# Response of a hard-sphere vapour's viscosity and conductivity

Zinc vapour in a purification furnace is modelled as a dilute monatomic gas of elastic hard spheres. The reference state has temperature $T=$ 1000 K and pressure $p=$ 1000 Pa. Every atom is given the mean mass $m=$ 65.38 amu and an assumed diameter $d=$ 0.3 nm. The vapour fills a gap of width $L=$ 10 mm.

**Question.** One condition is changed at a time, starting from the reference state each time. What are the sign and size of the change in the shear viscosity $\mu$ and the thermal conductivity $\kappa$?

- **A.** The pressure is lowered to 500 Pa at constant temperature.
- **B.** The vapour is sealed in a fixed volume and heated to 1100 K.
- **C.** The zinc is replaced by the pure isotope of mass 69.93 amu, with $d$ unchanged.
- **D.** The assumed diameter is raised to 0.33 nm.

## The two coefficients

**Conventions.** The coefficients are defined by $P_{xy}=-\mu\,du_x/dy$ and $q_x=-\kappa\,dT/dx$, where $P_{xy}$ is the momentum flux and $q_x$ the heat flux. Let $\mathbf c$ be the velocity of an atom relative to the mean flow, $w=\sqrt{2kT/m}$ and $\mathbf C=\mathbf c/w$. The local Maxwell distribution is

$$f_0=\frac{n}{\pi^{3/2}w^3}\,e^{-C^2},\qquad n=\frac{p}{kT}.$$

Angle brackets denote averages over Maxwell distributions normalised to one. Write $f=f_0(1+\varphi)$ and keep first order in the gradients. The steady Boltzmann equation becomes $\mathbf v\cdot\nabla f_0=-J[\varphi]$, with

$$J[\varphi]=\int d^3v_1\int d\Omega\;\sigma g\,f_0f_{0,1}\,\Delta\varphi,\qquad \Delta\varphi=\varphi+\varphi_1-\varphi'-\varphi_1'.$$

Here $g$ is the relative speed, the index 1 marks the collision partner and primes mark values after the collision. Exchanging the partners, and exchanging the states before and after the collision, gives

$$\int\psi J[\psi]\,d^3v=\frac14\int d^3v\,d^3v_1\,d\Omega\;\sigma g\,f_0f_{0,1}(\Delta\psi)^2 .$$

For hard spheres the impact parameter is $b=d\cos(\theta/2)$ at deflection angle $\theta$. Hence $\sigma=b\,|db/d\theta|/\sin\theta=d^2/4$: the scattered direction is uniformly distributed in the centre-of-mass frame, and the total cross section is $\pi d^2$.

Let $\mathbf G=(\mathbf C+\mathbf C_1)/2$ and $\boldsymbol\gamma=\mathbf C-\mathbf C_1$, so that $g=w\gamma$. Since $C^2+C_1^2=2G^2+\gamma^2/2$, the two vectors are independent, with $\langle G_iG_j\rangle=\delta_{ij}/4$ and a weight $e^{-\gamma^2/2}$ for $\boldsymbol\gamma$. A collision conserves $\mathbf G$ and $\gamma$. Both coefficients need the moment

$$\langle\gamma^5\rangle=\sqrt{\frac2\pi}\int_0^\infty\gamma^7e^{-\gamma^2/2}\,d\gamma=48\sqrt{\frac2\pi}.$$

**Viscosity.** Take a flow $u_x(y)$ with $s=du_x/dy$ and uniform $n$ and $T$. Then $\mathbf v\cdot\nabla f_0=2s\,C_xC_y f_0$. The lowest Sonine term is $\varphi=-bs\,\psi$ with $\psi=C_xC_y$, where $b$ now denotes the expansion coefficient. Multiplying the Boltzmann equation by $\psi$, integrating, and using $\langle\psi^2\rangle=1/4$ gives

$$\frac n2=b\,D_\mu,\qquad D_\mu=\int\psi J[\psi]\,d^3v .$$

The momentum flux is $P_{xy}=mw^2\int\psi f_0\varphi\,d^3v=-nkT\,bs/2$, so $\mu=n^2kT/(4D_\mu)$.

In the collision $\Delta\psi=(\gamma_x\gamma_y-\gamma_x'\gamma_y')/2$. The directions of $\boldsymbol\gamma$ and $\boldsymbol\gamma'$ are independent and uniform. Each product has mean zero and mean square $\gamma^4/15$, so

$$D_\mu=\frac{n^2w\,\pi d^2}{16}\cdot\frac{2}{15}\langle\gamma^5\rangle=\frac45\,n^2d^2\sqrt{\frac{\pi kT}{m}},$$

$$\boxed{\mu=\frac{5}{16d^2}\sqrt{\frac{mkT}{\pi}}}$$

**Conductivity.** Take a gas at rest with uniform pressure and a gradient $T'=dT/dx$. Because $n\propto1/T$, $\mathbf v\cdot\nabla f_0=w\,(T'/T)\,\chi f_0$ with $\chi=C_x(C^2-5/2)$. The lowest Sonine term that carries no mean flow is $\varphi=-a(T'/T)\chi$. Projection on $\chi$, with $\langle\chi^2\rangle=5/4$, gives

$$\frac54\,nw=a\,D_\kappa,\qquad D_\kappa=\int\chi J[\chi]\,d^3v .$$

Since $\langle C_x\chi\rangle=0$, the heat flux is $q_x=kTw\int\chi f_0\varphi\,d^3v=-\frac54nkw\,a\,T'$. Therefore $\kappa=25\,n^2kw^2/(16D_\kappa)$.

Conservation of momentum and energy leaves

$$\Delta\chi=\gamma_x(\mathbf G\cdot\boldsymbol\gamma)-\gamma_x'(\mathbf G\cdot\boldsymbol\gamma').$$

Averaging the square over $\mathbf G$ gives $\frac14\sum_j(\gamma_x\gamma_j-\gamma_x'\gamma_j')^2$. Averaging over both directions turns the sum into $(2/3-2/9)\gamma^4=4\gamma^4/9$. Thus

$$D_\kappa=\frac{n^2w\,\pi d^2}{4}\cdot\frac19\langle\gamma^5\rangle=\frac83\,n^2d^2\sqrt{\frac{\pi kT}{m}},$$

$$\boxed{\kappa=\frac{75\,k}{64d^2}\sqrt{\frac{kT}{\pi m}}=\frac{15}{4}\,\frac km\,\mu}$$

The premises are binary elastic collisions, uncorrelated partners, first order in the gradients and one Sonine term for each coefficient. The gap must also be wide compared with the mean free path $\lambda$.

## Prediction by reasoning

An atom carries $x$-momentum or thermal energy over a distance of order $\lambda$ before a collision redistributes it. The mean relative speed is $\sqrt2$ times the mean speed, so the mean free path is

$$\lambda=\frac{1}{\sqrt2\,\pi d^2n}.$$

The flux of carriers scales as $nw$. The momentum difference carried per unit velocity gradient scales as $m\lambda$, and the energy difference per unit temperature gradient as $k\lambda$. Hence

$$\mu\sim nw\,m\lambda\propto\frac{\sqrt{mT}}{d^2},\qquad \kappa\sim nw\,k\lambda\propto\frac{1}{d^2}\sqrt{\frac Tm}.$$

**A: no change.** Lower pressure means fewer carriers, but each travels farther in the same proportion. The density cancels from both coefficients.

**B: both rise, by the same factor.** Sealing fixes $n$, so the pressure rises to 1100 Pa. By the argument for A, this pressure rise has no separate effect. The free path is also unchanged at fixed $n$. What remains is the faster motion, $w\propto\sqrt T$. A temperature rise of 10 % should therefore raise both coefficients by slightly less than half that percentage, because $\sqrt{1+x}<1+x/2$ for $x>0$.

**C: viscosity rises, conductivity falls.** Heavier atoms move more slowly, which lowers the carrier flux as $m^{-1/2}$. Each carries more momentum at a given flow velocity, in proportion to $m$, so the net effect on $\mu$ is $m^{1/2}$. The thermal energy per atom does not depend on $m$, so $\kappa$ keeps the factor $m^{-1/2}$. A mass increase of 6.96 % should shift the two coefficients by about half that percentage in opposite directions.

**D: both fall, by the same factor.** A larger diameter enlarges the collision cross section as $d^2$ and shortens the free path accordingly. The linear estimate for a diameter increase of 10 % is a fall of 20 %. The actual fall is smaller, because $(1+x)^{-2}>1-2x$ for $x>0$.

These powers do not depend on stopping at one Sonine term. In the variable $\mathbf C$, the hard-sphere operator is $J=n^2d^2w^{-2}\,\mathcal L$, where $\mathcal L$ contains no parameter of the gas. The two first-order equations become

$$\mathcal L[\varphi]=-\frac{2s}{nd^2w}\,\frac{e^{-C^2}}{\pi^{3/2}}\,C_xC_y,\qquad
\mathcal L[\varphi]=-\frac{T'}{nd^2T}\,\frac{e^{-C^2}}{\pi^{3/2}}\,\chi .$$

Inserting their solutions in the fluxes gives $\mu\propto kT/(d^2w)$ and $\kappa\propto kw/d^2$ with pure numbers as prefactors. Further Sonine terms can change those numbers, but not the ratios between two hard-sphere states.

## Prediction by calculation

In the reference state the formulas give

$$\mu=\frac{5}{16d^2}\sqrt{\frac{mkT}{\pi}},\qquad \kappa=\frac{15}{4}\frac km\mu,$$

with the values $\mu=$ 7.58 × 10⁻⁵ Pa s and $\kappa=$ 0.0362 W/(m K). They rest on the assumed diameter and are results of the model. For the changed states, the ratios to the reference values are

$$\frac{\mu_{\rm new}}{\mu}=\left(\frac{m_{\rm new}T_{\rm new}}{mT}\right)^{1/2}\left(\frac{d}{d_{\rm new}}\right)^2,\qquad
\frac{\kappa_{\rm new}}{\kappa}=\left(\frac{m\,T_{\rm new}}{m_{\rm new}T}\right)^{1/2}\left(\frac{d}{d_{\rm new}}\right)^2 .$$

| Change | $\mu$ in Pa s | Change of $\mu$ in % | $\kappa$ in W/(m K) | Change of $\kappa$ in % |
|---|---:|---:|---:|---:|
| A: lower pressure | 7.58 × 10⁻⁵ | 0 | 0.0362 | 0 |
| B: higher temperature | 7.95 × 10⁻⁵ | 4.88 | 0.0379 | 4.88 |
| C: heavier isotope | 7.84 × 10⁻⁵ | 3.42 | 0.0350 | −3.31 |
| D: larger diameter | 6.27 × 10⁻⁵ | −17.4 | 0.0299 | −17.4 |

The result for A requires the wide-gap premise to hold at both pressures. The free path grows from 34.5 µm to 69.1 µm, and $\lambda/L$ from 0.00345 to 0.00691. Both ratios are below 1/100. The pressure change therefore alters the free path while the two local transport coefficients stay fixed.

The ratio of the coefficients separates the mass effect from the others:

$$\frac{\kappa}{\mu}=\frac{15k}{4m}.$$

Changes A, B and D leave this ratio unchanged. Change C multiplies it by $m/m_{\rm new}=$ 0.935, which combines the rise of $\mu$ and the fall of $\kappa$ in one number.

The plot below shows both coefficients, relative to their reference values, when one condition is multiplied by a factor $r$ and the others stay at $T=$ 1000 K, $p=$ 1000 Pa, $m=$ 65.38 amu and $d=$ 0.3 nm. Only a change of mass sends $\mu$ and $\kappa$ in opposite directions, and for the same factor the diameter has the strongest effect.

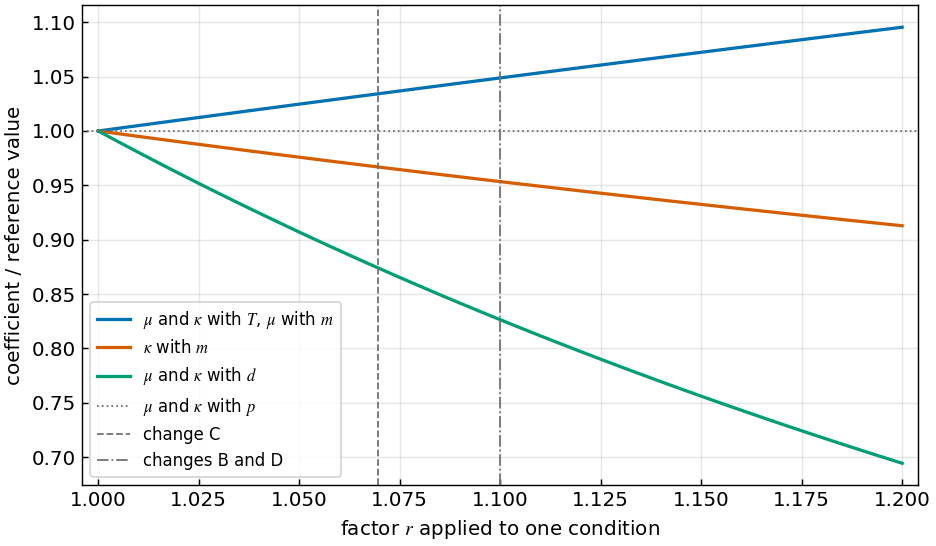

